# Directional size effect of a hexagonal Fermi cylinder

In a metal whose Fermi surface is a hexagonal cylinder, the conduction electrons move in six directions. The resistivity of a narrow line then depends on how these directions lie relative to the sidewalls, although the bulk resistivity is the same along every direction in the plane.

## 1. Premises

**P1. Band.** A layered metal with layer spacing $d$ has one spin-degenerate band. The energy $\varepsilon(\mathbf k)$ does not depend on $k_z$, which runs over an interval of length $2\pi/d$. The Fermi surface is a cylinder along $z$ whose cross-section is a regular hexagon inside the Brillouin zone. The distance from the centre of the hexagon to the middle of each side is $k_F$.

**P2. Velocities.** The velocity $\mathbf v=\hbar^{-1}\nabla_{\mathbf k}\varepsilon$ is normal to each flat facet, points outward and has the same magnitude $v$ on all six. On facet $j$,

$$\mathbf v_j=v(\cos\theta_j,\ \sin\theta_j,\ 0),\qquad \theta_j=\theta_0+\frac{j\pi}{3},\qquad j=0,\dots,5,$$

with angles measured from the $x$ axis. The edges between facets have no area and carry no weight.

**P3. Transport.** Electrons of charge $-e$, with $e>0$, obey the semiclassical Boltzmann equation with one relaxation time $\tau$. All facets therefore share the mean free path $\lambda=v\tau$. The state is steady, there is no magnetic field, and the response is taken to first order in a uniform electric field $E$ along $x$. The electrons are degenerate, $k_BT\ll\hbar vk_F$, and we replace $-\partial f_0/\partial\varepsilon$ by $\delta(\varepsilon-\varepsilon_F)$, where $f_0$ is the Fermi function.

**P4. Geometry.** The line is infinitely long along $x$ and has flat sidewalls at $y=0$ and $y=w$. Its top and bottom faces are parallel to the layers. Since $v_z=0$, no electron travels toward those faces, and the thickness drops out of the conductivity.

**P5. Walls.** A fraction $p$ of the electrons that reach a sidewall is reflected specularly, keeping its energy, $k_x$ and $k_z$. The rest is re-emitted with the equilibrium distribution. This is the Fuchs boundary condition. We take $0\le p<1$, with the same $p$ for both walls, all facets and both orientations.

**P6. Orientations.** In orientation A the line follows a facet velocity, $\theta_0=0$. In orientation B it is turned by $30^\circ$, so that $\theta_0=\pi/6$ and the line points toward a corner of the hexagon. In both cases the hexagon is symmetric under $k_x\to-k_x$ and under $k_y\to-k_y$.

## 2. One equation for each facet

The distribution $f$ depends on position through $y$ alone, so the Boltzmann equation reads

$$v_y\frac{\partial f}{\partial y}-\frac{eE}{\hbar}\frac{\partial f}{\partial k_x}=-\frac{f-f_0}{\tau}.$$

Write $f=f_0+(-\partial f_0/\partial\varepsilon)\,g$, where $g$ is of first order in $E$. In the field term we may then replace $f$ by $f_0$, and $\partial f_0/\partial k_x=\hbar v_x\,\partial f_0/\partial\varepsilon$. Cancelling the common factor $-\partial f_0/\partial\varepsilon$ leaves

$$v_y\frac{\partial g}{\partial y}+\frac{g}{\tau}=-eEv_x. \tag{1}$$

> **Predict.** Equation (1) holds at every point of the Fermi surface. How many different functions of $y$ must be found?

At most six are needed. The wave vector enters (1) through the velocity, which is constant on a facet, and the wall condition treats all points of a facet alike. Without walls, the uniform solution is $g_j=-eE\lambda\cos\theta_j$. We measure the solution in the line against this bulk value by writing

$$g_j(y)=-eE\lambda\cos\theta_j\;\phi_j(y).$$

For $\cos\theta_j\ne0$, equation (1) becomes

$$\lambda\sin\theta_j\,\frac{d\phi_j}{dy}+\phi_j=1. \tag{2}$$

The function $\phi_j$ is the fraction of its bulk current that facet $j$ carries at position $y$. A facet with $\cos\theta_j=0$ has no driving term. For it, $g_j=0$ satisfies the equation and the wall condition, and it contributes no current.

## 3. The current and the bulk conductivity

A side of the hexagon has length $2k_F\tan30^\circ=2k_F/\sqrt3$, so a facet has area $(2k_F/\sqrt3)(2\pi/d)$. An energy interval $d\varepsilon$ corresponds to a shell of thickness $d\varepsilon/(\hbar v)$. With $2/(2\pi)^3$ states per unit volume of real space and of $\mathbf k$ space, the density of states of one facet is

$$N_f=\frac{2}{(2\pi)^3}\,\frac{2k_F}{\sqrt3}\,\frac{2\pi}{d}\,\frac{1}{\hbar v}=\frac{k_F}{\sqrt3\,\pi^2\hbar vd}.$$

The current density is the sum of charge times velocity over the excess occupation:

$$J_x(y)=-eN_f\sum_j v\cos\theta_j\,g_j(y)=e^2N_fv\lambda E\sum_j\cos^2\theta_j\,\phi_j(y). \tag{3}$$

> **Predict.** In the bulk every $\phi_j$ equals 1. Does orientation A or orientation B conduct better there?

They conduct equally well. Using $\cos^2\theta=(1+\cos2\theta)/2$,

$$\sum_j\cos^2\theta_j=3+\frac12\sum_j\cos2\theta_j=3.$$

The last sum vanishes for any $\theta_0$, because the angles $2\theta_j$ run twice through three directions spaced by $120^\circ$. The bulk conductivity is therefore

$$\sigma_0=\frac1{\rho_0}=3e^2N_fv\lambda=\frac{\sqrt3\,e^2k_F\lambda}{\pi^2\hbar d}. \tag{4}$$

Define the conductivity $\sigma=1/\rho$ of the line as the average of $J_x$ over the width, divided by $E$. With a bar for that average, (3) and (4) give

$$\frac{\sigma}{\sigma_0}=\frac13\sum_j\cos^2\theta_j\;\bar\phi_j. \tag{5}$$

Facet $j$ thus enters with the weight $\tfrac13\cos^2\theta_j$, which is its share of the bulk current.

## 4. What a sidewall does

> **Predict.** An electron on the facet with angle $-\theta$, where $0<\theta<\pi$, moves toward the wall at $y=0$. On which facet does it land after a specular reflection, and what happens to its $v_x$?

It lands on the facet with angle $+\theta$, and $v_x$ is unchanged. A line of fixed $k_x$ through the interior of the hexagon cuts its boundary at two points. By the symmetry $k_y\to-k_y$ of P6, these points are mirror images, so their velocities have equal $x$ components and opposite $y$ components.

The facets that reach the walls therefore form pairs. Call their functions $\phi_+$ for $v_y>0$ and $\phi_-$ for $v_y<0$. By P5, the distribution leaving a wall is $f_{\rm out}=pf_{\rm in}+(1-p)f_0$, which means $g_{\rm out}=p\,g_{\rm in}$. Both members of a pair have the same $\cos\theta$, so this factor cancels:

$$\phi_+(0)=p\,\phi_-(0),\qquad \phi_-(w)=p\,\phi_+(w). \tag{6}$$

A facet with $\sin\theta_j=0$ moves parallel to the walls and needs no boundary condition. Equation (2) gives $\phi_j=1$ for it at every $y$.

## 5. The profile across the line

> **Predict.** After leaving a wall, an electron regains its bulk drift over a path of order $\lambda$. Over what distance from the wall does this recovery take place?

The distance is the projection of the mean free path on the wall normal,

$$\ell=\lambda|\sin\theta|.$$

Equation (2) reads $\pm\ell\,\phi_\pm'+\phi_\pm=1$, and its general solutions are

$$\phi_+(y)=1-a_+e^{-y/\ell},\qquad \phi_-(y)=1-a_-e^{-(w-y)/\ell}.$$

Introduce $q=e^{-w/\ell}$, the probability of crossing the line without a bulk collision. The conditions (6) become

$$1-a_+=p(1-qa_-),\qquad 1-a_-=p(1-qa_+).$$

Subtracting one from the other gives $(a_+-a_-)(1+pq)=0$, so the two amplitudes are equal. Either condition then yields

$$a_+=a_-=\frac{1-p}{1-pq}.$$

Each exponential has the width average $(\ell/w)(1-q)$. Both members of the pair therefore have the same mean,

$$\bar\phi=1-(1-p)\,\frac{\ell}{w}\,S,\qquad S=\frac{1-q}{1-pq}. \tag{7}$$

The factor $1-p$ is the probability of losing the drift at a wall, and $\ell/w$ compares the recovery distance with the width. The factor $S$ accounts for electrons that cross from one wall to the other.

> **Predict.** We allowed for no electric field across the line. Does the solution pile up charge or send a current into the walls?

It does neither. By the symmetry $k_x\to-k_x$, each facet $\theta$ has a partner $\pi-\theta$ with the same $v_y$, the same $\phi$ and the opposite $v_x$. Their values of $g$ are opposite. The excess density, proportional to $\sum_j g_j$, and the transverse current, proportional to $\sum_j\sin\theta_j\,g_j$, therefore vanish at every $y$. The solution conserves electrons and is consistent with zero transverse field.

## 6. Adding the six facets

Define the fractional loss of conductivity $\delta=1-\sigma/\sigma_0$. Inserting (7) into (5), with $\ell_j=\lambda|\sin\theta_j|$, gives

$$\delta=(1-p)\,\frac{\lambda}{w}\cdot\frac13\sum_j\cos^2\theta_j\,|\sin\theta_j|\,S_j, \tag{8}$$

where facets parallel to the walls contribute zero. To add to the loss, a facet must both carry current along the line and move toward a wall.

> **Predict.** In A, two facets move along the line and four move at $60^\circ$ to its axis. In B, two move straight across and four move at $30^\circ$ to its axis. Which orientation loses more?

The weights and recovery distances settle the question:

| Orientation | Velocity angles | Combined share of bulk current | $\ell$ |
|---|---|---|---|
| A | $0^\circ,\ 180^\circ$ | $2/3$ | $0$ |
| A | $\pm60^\circ,\ \pm120^\circ$ | $1/3$ | $\sqrt3\,\lambda/2$ |
| B | $\pm30^\circ,\ \pm150^\circ$ | $1$ | $\lambda/2$ |
| B | $\pm90^\circ$ | $0$ | $\lambda$ |

In A, each oblique facet has $\cos^2\theta=1/4$ and $|\sin\theta|=\sqrt3/2$. The sum in (8), with its prefactor $1/3$, is $\tfrac13\cdot4\cdot\tfrac14\cdot\tfrac{\sqrt3}{2}\,S_A$. Hence

$$\delta_A=\frac{\sqrt3}{6}(1-p)\frac{\lambda}{w}\,S_A,\qquad q_A=e^{-2w/(\sqrt3\lambda)}. \tag{9}$$

In B, each oblique facet has $\cos^2\theta=3/4$ and $|\sin\theta|=1/2$. The same expression is $\tfrac13\cdot4\cdot\tfrac34\cdot\tfrac12\,S_B$, so

$$\delta_B=\frac12(1-p)\frac{\lambda}{w}\,S_B,\qquad q_B=e^{-2w/\lambda}. \tag{10}$$

Here $S_A$ and $S_B$ are the factor $S$ of (7) evaluated at $q_A$ and $q_B$. Equations (9) and (10) hold for any ratio $w/\lambda$ under P1 to P6.

## 7. The wide channel

> **Predict.** As $w/\lambda$ grows, does $S$ approach 1 as a power of $\lambda/w$ or exponentially?

It approaches 1 exponentially. From (7),

$$1-S=\frac{(1-p)\,q}{1-pq}\le q,$$

where the inequality follows from $1-p\le1-pq$. Setting $S=1$ therefore overstates $\delta$ by at most the fraction $q$ of the value so obtained.

The resistivity is $\rho=\rho_0/(1-\delta)$, so its relative excess is

$$\frac{\rho-\rho_0}{\rho_0}=\frac{\delta}{1-\delta}=\delta+\frac{\delta^2}{1-\delta}. \tag{11}$$

For $w\gg\lambda$ the last term is of second order in $\lambda/w$. To first order we obtain the wide-channel sidewall correction:

$$\boxed{\ \frac{\rho-\rho_0}{\rho_0}\simeq C\,(1-p)\,\frac{\lambda}{w},\qquad C_A=\frac{\sqrt3}{6},\qquad C_B=\frac12,\qquad \frac{C_B}{C_A}=\sqrt3\ } \tag{12}$$

The table explains the ratio. Turning the line from A to B triples the share of the current that is exposed to the walls, from $1/3$ to $1$. It also shortens the recovery distance of that current by a factor $\sqrt3$. The net increase is $3/\sqrt3=\sqrt3$, independent of $p$ and $\lambda$. To this order, a line in orientation B must be $\sqrt3$ times as wide as a line in orientation A to have the same resistivity.

> **Predict.** Replace the hexagon by a circle with the same $\lambda$ and $p$. Is its coefficient below $C_A$, above $C_B$ or between them?

It lies between them. A circle has both mirror symmetries of P6, so (7) holds for each direction of motion. The sums over facets become integrals over the angle:

$$C_{\rm circle}=\frac{\int_0^{2\pi}\cos^2\theta\,|\sin\theta|\,d\theta}{\int_0^{2\pi}\cos^2\theta\,d\theta}=\frac{4/3}{\pi}.$$

The three coefficients are $C_A$ = 0.289, $C_{\rm circle}$ = 0.424 and $C_B$ = 0.500. Relative to the circle, flat facets reduce the sidewall correction in orientation A and increase it in orientation B.

## 8. Narrower channels

> **Predict.** Can orientation B overtake orientation A when the line is made narrower?

It cannot. Dividing (10) by (9) gives

$$\frac{\delta_B}{\delta_A}=\sqrt3\,\frac{S_B}{S_A}.$$

The derivative $dS/dq=-(1-p)/(1-pq)^2$ is negative, and $q_B<q_A$. Thus $S_B>S_A$, and the ratio of the conductivity losses exceeds $\sqrt3$ at every finite width.

For $w\ll\lambda$, put $\eta=w/\ell$ and expand the two factors in (7):

$$\frac{1-e^{-\eta}}{\eta}\simeq1-\frac{\eta}{2},\qquad \frac{1-p}{1-pe^{-\eta}}\simeq1-\frac{p\,\eta}{1-p}.$$

The second expansion requires $p\,\eta\ll1-p$. Subtracting the product from 1 gives, to first order,

$$\bar\phi\simeq\frac{1+p}{1-p}\,\frac{\eta}{2}.$$

The current of the oblique facets thus vanishes in proportion to $w/\lambda$. In B these facets carry the whole current, whereas in A the two facets parallel to the walls keep their bulk share:

$$\frac{\sigma_B}{\sigma_0}\simeq\frac{1+p}{1-p}\,\frac{w}{\lambda},\qquad \frac{\sigma_A}{\sigma_0}\to\frac23.$$

Within the premises, $\rho_B$ grows as $1/w$ in this limit, while $\rho_A$ saturates at $3\rho_0/2$.

## 9. Numerical illustration: a model of a PtCoO₂ line

Take a line of width $w$ = 300 nm at $T$ = 300 K with $p$ = 0.5. We represent the PtCoO₂ line by the model of P1 to P6, with the hexagonal cylinder as an assumption. The assumed parameters are a mean free path $\lambda$ = 100 nm at this temperature, $k_F$ = 9 nm⁻¹, a layer spacing $d$ = 0.6 nm and a speed $v$ = 800 km/s. The results belong to this model and are not measured properties of PtCoO₂.

The ratio $k_BT/(\hbar vk_F)$ is 0.0055, which meets the degeneracy condition of P3. Equation (4) gives the bulk resistivity $\rho_0$ = 1.56 × 10⁻⁸ Ω m. The factor common to both orientations is $(1-p)\lambda/w$ = 0.167.

> **Predict.** Equation (12) drops the factor $S$, which lowers the loss, and the last term of (11), which raises the resistivity. With $w/\lambda$ = 3.0, will it lie above or below the full result?

| Quantity | Orientation A | Orientation B |
|---|---|---|
| Recovery distance $\ell$ of the oblique facets (nm) | 86.6 | 50 |
| Crossing probability $q$ | 0.0313 | 0.00248 |
| Factor $S$ | 0.9841 | 0.9988 |
| Conductivity loss $\delta$, from (9) and (10) (%) | 4.73 | 8.32 |
| Excess resistivity to first order, from (12) (%) | 4.81 | 8.33 |
| Full excess resistivity, from (11) (%) | 4.97 | 9.08 |
| Resistivity $\rho$ (Ω m) | 1.64 × 10⁻⁸ | 1.70 × 10⁻⁸ |

The first-order result lies below the full one in both orientations, because the last term of (11) outweighs the departure of $S$ from 1.

The first-order corrections stand in the ratio $\sqrt3$ = 1.732. The conductivity losses stand in the slightly larger ratio 1.758, as Section 8 requires, and the full excess resistivities in the ratio 1.827. At the same width and with the same sidewalls, turning the model line by $30^\circ$ away from a facet velocity raises its resistivity by 3.91 %.

The excess resistivity levels off at $1/2$ as a line in orientation A is narrowed, because the two facets parallel to the walls keep their bulk current, while in orientation B it keeps growing as $1/w$. The plot shows the full result (11) and the first-order result (12) against the width, at fixed $\lambda$ = 100 nm and $p$ = 0.5. For $w\gg\lambda$ each full curve approaches its first-order line, and the two orientations run parallel, a factor $\sqrt3$ apart.

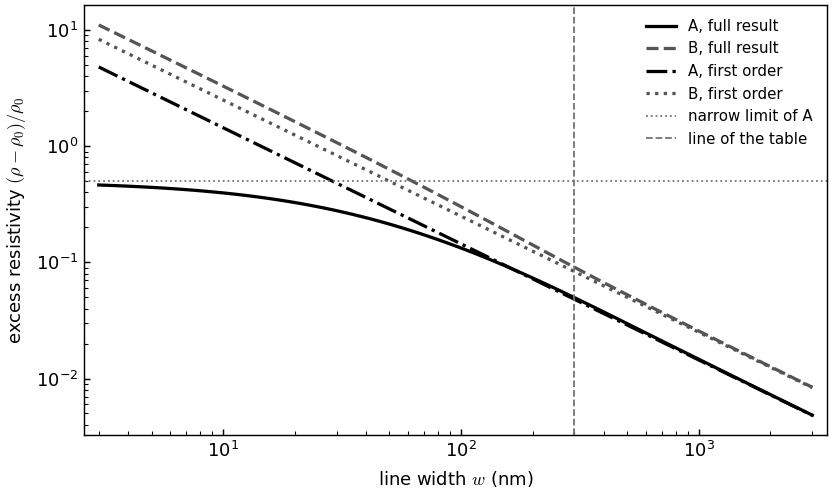

